Amplitude-mismatch immunity of Lissajous frequency-modulated gyroscope readout

Model and conventions

A vibratory gyroscope is modelled by two modes of equal modal mass, with coordinates x and y. The chip turns about its sensing axis at a constant rate Ω. With a prime for the time derivative, the equations of motion are

x″ + γ₁x′ + ω₁²x − 2kΩy′ = f₁
y″ + γ₂y′ + ω₂²y + 2kΩx′ = f₂    (1)

Here ω₁ and ω₂ are the natural angular frequencies, γ₁ and γ₂ the damping rates, and f₁ and f₂ the drive forces per unit mass. Equation (1) defines the angular gain k > 0 and the sign of Ω. The model is linear, has no stiffness or damping coupling between the modes, and omits centrifugal terms. The split is Δ = ω₂ − ω₁, taken positive unless equal frequencies are specified. Frequencies and rates are in rad/s, and a value in Hz is the angular value divided by 2π.

In Lissajous operation both modes oscillate at once, each with its own phase:

x = X cos φ₁,  y = Y cos φ₂    (2)

Two control loops, taken as ideal and noiseless, hold the amplitudes X and Y constant. They apply the forces f₁ = −F₁ sin φ₁ and f₂ = −F₂ sin φ₂, each in phase with the velocity of its own mode when its coefficient is positive. The instantaneous frequencies are u₁ = φ₁′ and u₂ = φ₂′, their sum is Σ = u₁ + u₂, and the relative phase is ψ = φ₂ − φ₁. 

Problem 1. What the angular gain measures

Take ω₁ = ω₂ = ω, with no damping and no drive. Find how fast a straight line of oscillation turns in the (x, y) plane. Then find how fast the vibration pattern turns on the rim of a shell whose displacement at rim angle θ is x cos nθ + y sin nθ, where n is the mode order.

Solution. Put z = x + iy. Adding i times the second line of (1) to the first gives

z″ + 2ikΩz′ + ω²z = 0.

The substitution z = ζ exp(−ikΩt) removes the first derivative and leaves ζ″ + ν²ζ = 0, with ν = √(ω² + k²Ω²). A real solution ζ is an oscillation along a fixed line. The line traced by z therefore turns at the rate −kΩ relative to the chip.

On the rim, write x = A cos χ and y = A sin χ, where χ is the direction of that line. The displacement becomes A cos(nθ − χ), with an antinode at θ = χ/n. The rim pattern turns at −kΩ/n. A gain that is defined by the rim pattern must thus be multiplied by n to give the k of (1).

Problem 2. Motion at constant amplitude

Find conditions on u₁, u₂, F₁ and F₂ under which (2) solves (1). Check the sign of the rate term against Problem 1.

Solution. With X and Y constant, the derivatives of (2) are

x′ = −Xu₁ sin φ₁,  x″ = −Xu₁² cos φ₁ − Xu₁′ sin φ₁,

and likewise for y. The Coriolis term in the first line of (1) is +2kΩYu₂ sin φ₂. We resolve it along the phase of the x mode with

sin φ₂ = sin φ₁ cos ψ + cos φ₁ sin ψ.

The first line of (1) then reads

[X(ω₁² − u₁²) + 2kΩYu₂ sin ψ] cos φ₁ − [X(u₁′ + γ₁u₁) − 2kΩYu₂ cos ψ] sin φ₁ = −F₁ sin φ₁.

In the second line the Coriolis term is −2kΩXu₁ sin φ₁, and sin φ₁ = sin φ₂ cos ψ − cos φ₂ sin ψ. This gives

[Y(ω₂² − u₂²) + 2kΩXu₁ sin ψ] cos φ₂ − [Y(u₂′ + γ₂u₂) + 2kΩXu₁ cos ψ] sin φ₂ = −F₂ sin φ₂.

Both equations hold at every instant if the cosine and sine coefficients balance separately. We take this solution as the state that the loops maintain. The cosine coefficients give

u₁² − ω₁² = 2kΩ (Y/X) u₂ sin ψ
u₂² − ω₂² = 2kΩ (X/Y) u₁ sin ψ    (3)

and the sine coefficients give

F₁ = X(u₁′ + γ₁u₁) − 2kΩYu₂ cos ψ
F₂ = Y(u₂′ + γ₂u₂) + 2kΩXu₁ cos ψ    (4)

Equations (3) fix the two frequencies as functions of ψ. The relation ψ′ = u₂ − u₁ then fixes ψ(t), and (4) states the forces that the loops must supply. The damping rates appear in (4) but not in (3), so unequal damping does not shift the frequencies. The amplitudes enter (3) through their ratio, so scaling both by the same factor does not shift them either.

For the check, take ω₁ = ω₂ = ω, X = Y and ψ = π/2. Then (3) is solved by u₁ = u₂ = u with u² − ω² = 2kΩu, whose positive root is u = ν + kΩ. The orbit is the circle z = X exp(−iφ₁). Problem 1 gives the same circle and the same frequency for ζ = X exp(−iνt).

Problem 3. The sum of the frequencies

Define the ratio of the unperturbed velocity amplitudes,

r = ω₁X/(ω₂Y).

Suppose that k|Ω|r and k|Ω|/r are both much smaller than ω₁ and ω₂. Solve (3) through second order in the rate and find the modulation of Σ.

Solution. The rate and the phase enter (3) through the single quantity ε = kΩ sin ψ. On the branch that starts from the natural frequencies at ε = 0, write

u₁ = ω₁ + a₁ε + c₁ε² + …,  u₂ = ω₂ + a₂ε + c₂ε² + …

The terms of first order in (3) are

2ω₁a₁ = 2(Y/X)ω₂,  2ω₂a₂ = 2(X/Y)ω₁,

so a₁ = 1/r and a₂ = r. The terms of second order are

a₁² + 2ω₁c₁ = 2(Y/X)a₂ = 2ω₁/ω₂,
a₂² + 2ω₂c₂ = 2(X/Y)a₁ = 2ω₂/ω₁,

so c₁ = 1/ω₂ − 1/(2r²ω₁) and c₂ = 1/ω₁ − r²/(2ω₂).

To first order the two frequencies are

u₁ = ω₁ + (kΩ/r) sin ψ
u₂ = ω₂ + kΩr sin ψ    (5)

They swing in phase with each other. Raising r weakens the swing of the x mode and strengthens that of the y mode by the same factor. Through second order their sum is

Σ = ω₁ + ω₂ + SΩ sin ψ + (c₁ + c₂)k²Ω² sin²ψ,    (6)

with the scale factor

S = k(r + 1/r).    (7)

In terms of the displacement amplitudes, (7) is

S = k(X/Y + Y/X) + kΔ[Y/(Xω₁) − X/(Yω₂)].

In the limit Δ/ω₁ → 0 the second term vanishes, and the modulation amplitude of the sum becomes kΩ(X/Y + Y/X).

Problem 4. Sensitivity to mismatch

Write r = 1 + δ, with δ > −1. Compare the relative scale-factor error of the sum with that of each mode read alone. Find the range of r that keeps the error of the sum within a tolerance η, and find the response to a small drift of r.

Solution. At r = 1 each mode has the scale factor k and the sum has 2k. By (5), the y mode alone has the relative error r − 1 = δ. The x mode alone has 1/r − 1 = −δ/(1 + δ). Both are of first order in δ, and their signs are opposite. The relative error of the sum is their mean:

S/(2k) − 1 = (r − 1)²/(2r) = δ²/[2(1 + δ)].    (8)

The linear terms have cancelled, and the leading term is δ²/2. The right side of (8) is non-negative, so 2k is the minimum of S, reached at r = 1. This stationary point follows from the symmetry of (7) under r → 1/r.

The minimum lies at equal velocity amplitudes. Equal displacement amplitudes give r = ω₁/ω₂, for which (8) equals Δ²/(2ω₁ω₂).

Setting (8) equal to η gives r² − 2(1 + η)r + 1 = 0. The error stays within η between the two roots, that is, for

η − √(η(2 + η)) ≤ δ ≤ η + √(η(2 + η)).    (9)

For small η the limits approach ±√(2η), whereas the y mode alone requires |δ| ≤ η.

The mismatch δ runs over positive values in the figure, which shows the magnitudes of the three relative errors on logarithmic axes. For small δ the errors of the single modes coincide on a line of slope 1, while that of the sum lies far below them, with slope 2. A tolerance of η = 0.001 %, for example, is reached at δ = 0.001 % by the y mode alone, but only at δ = 0.448 % by the sum.

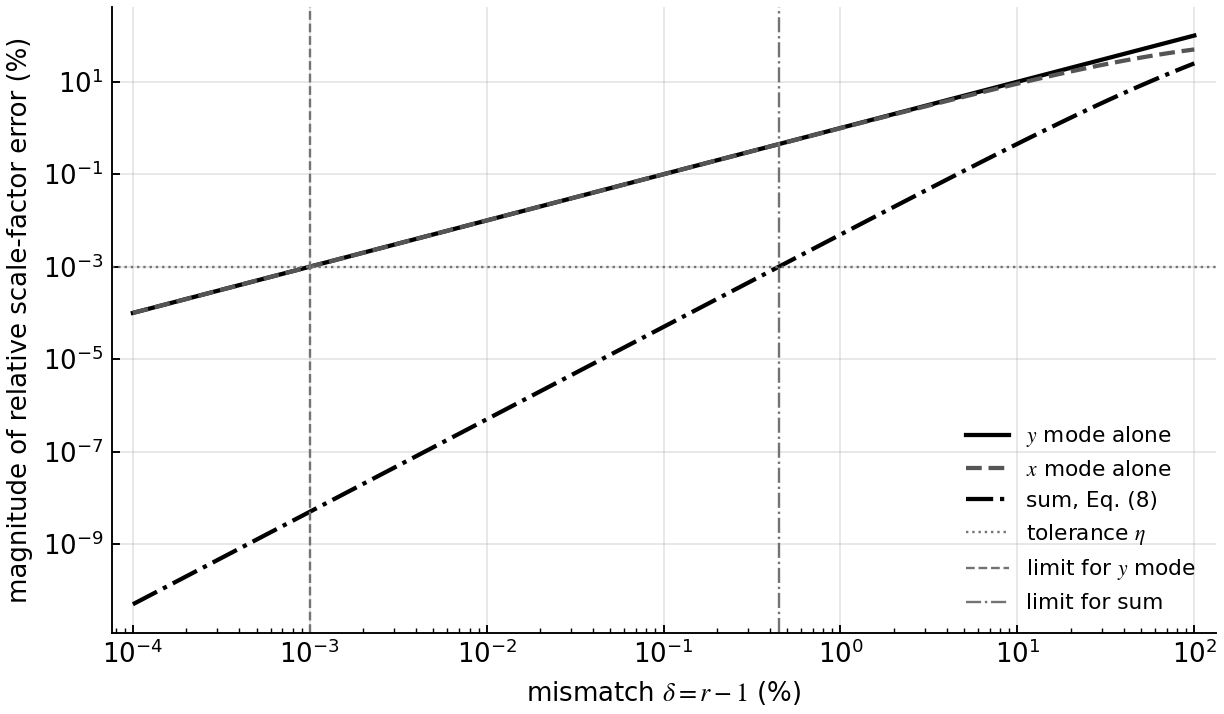

For a drift about a standing value of r, differentiating (7) gives

dS/S = [(r² − 1)/(r² + 1)] dr/r.    (10)

For either mode alone the corresponding coefficient has magnitude 1. The coefficient in (10) vanishes at r = 1 and is δ to leading order. Calibrating S at a standing mismatch therefore removes the fixed error (8) but leaves a linear response to drift, reduced by this coefficient.

Problem 5. The modulation frequency and the demodulator

Use (5) to find the frequency at which ψ advances. Then recover the rate from Σ in two ways: by an average over the measured phase ψ, and by an average over time.

Solution. Subtracting the two lines of (5) gives

ψ′ = Δ + b sin ψ,  b = kΩ(r − 1/r).    (11)

If |b| ≥ Δ, the right side vanishes where sin ψ = −Δ/b, and the phase cannot complete a cycle. We therefore require |b| < Δ. With the substitution tan(ψ/2) as the integration variable, one cycle takes the time

T = ∫ dψ/(Δ + b sin ψ) = 2π/W,  W = √(Δ² − b²).    (12)

Here and below, integrals over ψ run from 0 to 2π. At r = 1 we have b = 0, so ψ advances uniformly and the sum is modulated at the split frequency Δ. For small mismatch b ≈ 2kΩδ, and in the approximation (5) the modulation frequency is W ≈ Δ[1 − 2(kΩδ/Δ)²].

The phase average is defined as

D = (1/π) ∫ Σ sin ψ dψ.

Insert (6). The integrals of sin ψ and sin³ψ vanish, and that of sin²ψ is π. The constant ω₁ + ω₂ and the second-order term both drop out, leaving

D = SΩ.    (13)

An instrument that reports D/(2k) as the rate thus has the relative error (8).

For the time average, let ⟨…⟩ denote the mean over one period T, and keep Σ to first order in the rate. Define

Dₜ = 2⟨(Σ − ⟨Σ⟩) sin ψ⟩ = 2SΩ(⟨sin²ψ⟩ − ⟨sin ψ⟩²).

The phase advances by 2π in one period, so ⟨ψ′⟩ = W. Averaging (11) gives Δ + b⟨sin ψ⟩ = W, and with b² = (Δ − W)(Δ + W) this yields

⟨sin ψ⟩ = −b/(Δ + W).

Next, ψ′ sin ψ is the time derivative of −cos ψ, so its mean vanishes. Multiplying (11) by sin ψ and averaging gives Δ⟨sin ψ⟩ + b⟨sin²ψ⟩ = 0, and hence

⟨sin²ψ⟩ = Δ/(Δ + W).

Both means also hold at b = 0, where they equal 0 and 1/2. Combining them gives

Dₜ = SΩ · 2W/(Δ + W) = SΩ[1 − b²/(Δ + W)²].    (14)

In the approximation (5), the time average thus carries an extra relative loss that depends on the rate. To leading order in δ, the loss in (14) is (kΩδ/Δ)².

Problem 6. A fused silica shell

Model a fused silica shell by (1), with k = 0.28 and a split of 2 Hz. Assume a lower mode frequency of 5000 Hz, and apply a rate of 2 rad/s. All results below belong to this model.

(a) Find the scale factor and the modulation for matched velocity amplitudes.
(b) Tabulate the errors for several mismatches.
(c) Evaluate the readout for an assumed amplitude ratio X/Y = 1.02, and for an assumed further rise of that ratio by 0.1 %.
(d) Find the mismatch allowed by a scale-factor tolerance of 10 parts per million (ppm).

Solution. (a) The expansion parameter is kΩ/ω₁ = 1.78 × 10⁻⁵, which meets the premise of Problem 3 for r near 1. The matched scale factor is 2k = 0.56. The sum frequency swings with an amplitude of 1.12 rad/s, or 0.178 Hz, and each mode contributes half. The modulation repeats every 0.50 s.

These values use k as defined by (1). If 0.28 were instead the rim-pattern gain of an n = 2 mode pair, Problem 1 would give k = 0.56 and a scale factor of 1.12. The relative errors (8) to (10) do not contain k and would be unchanged.

(b) The error of the y mode alone equals δ. The other columns follow from Problem 4.

δ (%) | error of x mode alone (%) | error of sum (ppm)
0.1 | -0.0999 | 0.4995
1.0 | -0.990 | 49.5
5.0 | -4.76 | 1190
10.0 | -9.09 | 4545

Holding X = Y instead of matching the velocity amplitudes costs Δ²/(2ω₁ω₂) = 0.080 ppm.

(c) The velocity ratio is r = 1.01959. By (5), the x mode swings by 0.08741 Hz and the y mode by 0.09087 Hz. These differ from the matched value by −1.92 % and +1.96 %. The sum has S = 0.560105, which exceeds 2k by 188 ppm. Its error is smaller than that of the y mode by a factor of 104.

Solving (3) numerically at sin ψ = ±1, without the expansion, gives half the peak-to-peak swing of Σ as 0.560105 times Ω, in agreement with (7).

The ratio |b|/Δ is 0.00173, so the phase runs through full cycles. By (12), the modulation frequency lies 1.5 ppm below the split. By (14), the time average loses a further 0.75 ppm of the signal, which is less than a hundredth of the mismatch error.

The drift coefficient in (10) is 0.0194. Evaluating (7) before and after the rise of the amplitude ratio gives a change in S of 19.9 ppm. The scale factor of the y mode alone changes by 1000 ppm.

(d) By (9), the sum stays within 10 ppm of 2k for δ between −0.446 % and +0.448 %. The y mode alone would need |δ| ≤ 0.001 %. Summing the two frequencies widens the allowed range of mismatch by a factor of 447.